Anyone who builds a switch from a stretched molecule has to choose how far to pull. The energies of the two states say which is preferred; the barriers say how long each one lasts. Here the case is a model chain with round parameters, seven atoms in a line between two walls. Its two central bonds can break, and its outer springs cannot. Each barrier runs from a relaxed state up to the saddle that both states share.

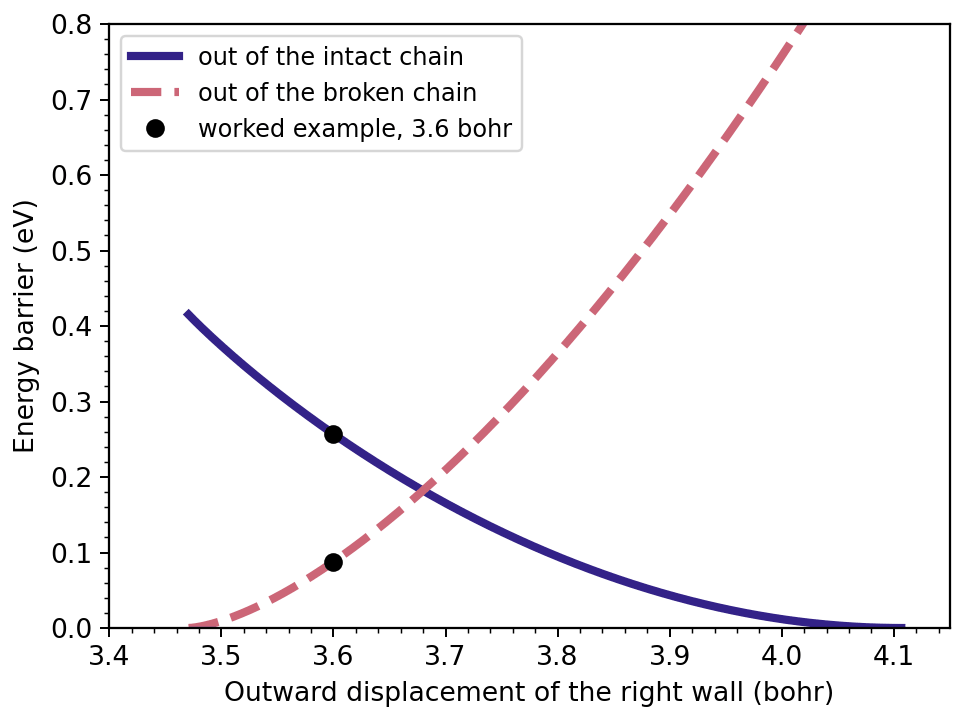

Because the saddle is shared, the gap between the curves is the energy difference between the states. At the black dots, the intact chain is lower by about 0.17 eV. Three wall settings suit three devices.

**A link that heals itself** belongs at the left end of the curves. There a broken chain has almost no barrier to closing, while an intact one must climb about 0.4 eV to break. With the wall further in, the broken state no longer exists.

**A two-way switch** belongs at the crossing, where neither state is favoured in energy. This is also the best setting for the weaker of the two states, since a move to either side lowers one of the barriers. Divide the height of the crossing by the room-temperature thermal energy, 0.026 eV, and the result is about 7. With a typical attempt rate of $10^{13}$ per second, a state survives for roughly $10^{-13}\,\mathrm{s}\times e^{7}\approx 0.1$ ns. No wall position makes this chain a lasting two-state memory at room temperature; cooling it or changing its bonds might.

**A one-shot fuse** belongs far to the right. To stay broken for a second, the chain needs a barrier of about $0.026\ln 10^{13}\approx 0.78$ eV. Find that height on the dashed curve, then drop straight down to the solid one. What still protects the intact chain there is less than the thermal energy, so the fuse has to be kept at a smaller stretch until it is meant to blow.